Wafer bow from one-sided lapping damage: the thin-layer assumption

Question. A c-plane sapphire wafer of diameter D = 100 mm and total thickness h = 650 µm has one lapped face. The thin-layer formula for its bow is w₀ = 3ND²/(4Bh²), where B is the biaxial modulus; for an isotropic wafer B = E/(1 − ν). Find where the formula assumes a thin damaged layer, derive the correction for finite depth, and evaluate it.

Premises and signs. The wafer is a free, weightless, linearly elastic thin plate, flat when undamaged. The damage is uniform across the face and leaves B unchanged. It gives the material an equibiaxial free expansion e(z), where z runs from the mid-plane to the lapped face at z = h/2. N = ∫ B e dz is the compressive force per length in the layer when the wafer is held flat at its undamaged size. Bow w is the height of the centre above the rim, with the lapped face up.

(a) Equilibrium

The in-plane strain is ε₀ + κz, so the stress is σ = B(ε₀ + κz − e). A free wafer carries no net force and no net moment:

∫ σ dz = 0 gives Bhε₀ = N.
∫ σz dz = 0 gives Bκh³/12 = ∫ B e z dz = N(h/2 − ζ).

Here ζ is the mean depth of the layer force below the lapped face, weighted by e.

(b) Where the assumption enters

The lever arm of N about the mid-plane is h/2 − ζ. The thin-layer formula sets ζ = 0, which places the whole force at the surface. Keeping ζ gives

κ = (6N/(Bh²)) (1 − 2ζ/h).

For small slopes the bow is w = κD²/8, hence

w = (3ND²/(4Bh²)) (1 − 2ζ/h).

The relative correction is −2ζ/h. Under the stated premises it is the complete correction, since w is linear in ζ at fixed N and h.

For a uniform layer of depth t, ζ = t/2 and the correction is −t/h. If e falls linearly from the face to zero at depth t, ζ = t/3 and the correction is −2t/(3h).

(c) Modulus of the c-plane wafer

Equal in-plane strains ε with zero stress normal to the face require a normal strain −2C₁₃ε/C₃₃. The C₁₄ contributions of the two in-plane strains cancel, so no shear arises and

B = C₁₁ + C₁₂ − 2C₁₃²/C₃₃.

Compiled values are C₁₁ = 497.4 GPa (Liu 2023) and C₁₂ = 162.8 GPa, C₁₃ = 116 GPa, C₃₃ = 500.9 GPa (Oses 2018). They give B = 606 GPa.

(d) Size of the correction

Take an assumed layer force N = 1000 N/m and an assumed uniform damage depth t = 10 µm.

Thin-layer bow: w₀ = 29.27 µm
Corrected bow: w = 28.82 µm
Reduction: 0.450 µm, or 1.54% of w₀

With the linear profile at the same N and t, the reduction is 1.03%. These bows belong to the model with the assumed N and t; the percentages do not depend on N.

The thin-layer bow is compared with the corrected bows for the uniform and linear profiles as the damage depth t varies, with N = 1000 N/m, D = 100 mm and h = 650 µm held fixed. All three agree at t = 0; the corrected bows then fall linearly with t, more steeply for the uniform layer, while the thin-layer value stays constant.

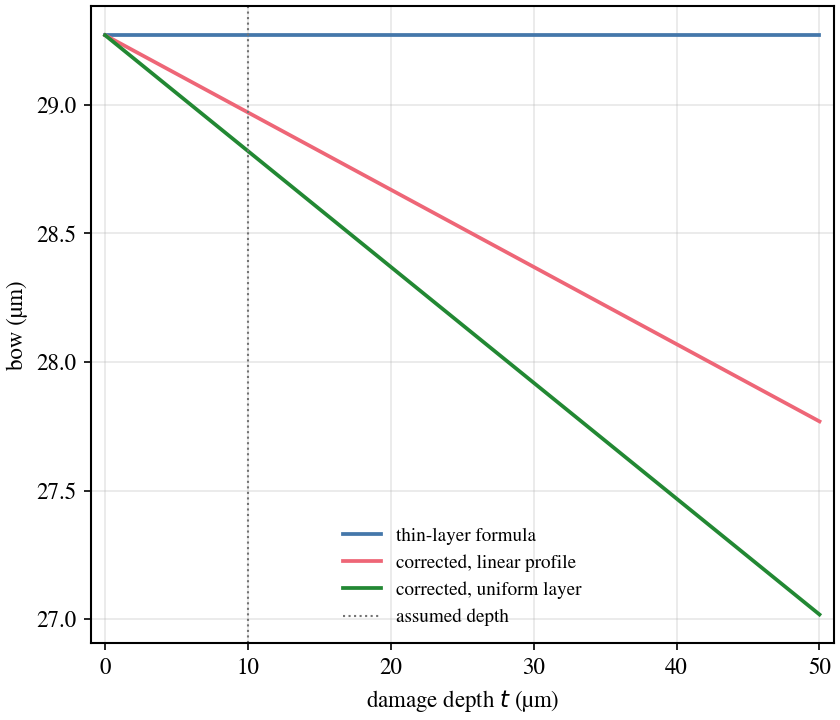

(e) Check by removal

If polishing removes the whole layer and adds no new damage, e = 0 throughout the remaining wafer. Then N = 0 and the bow vanishes, with or without the correction.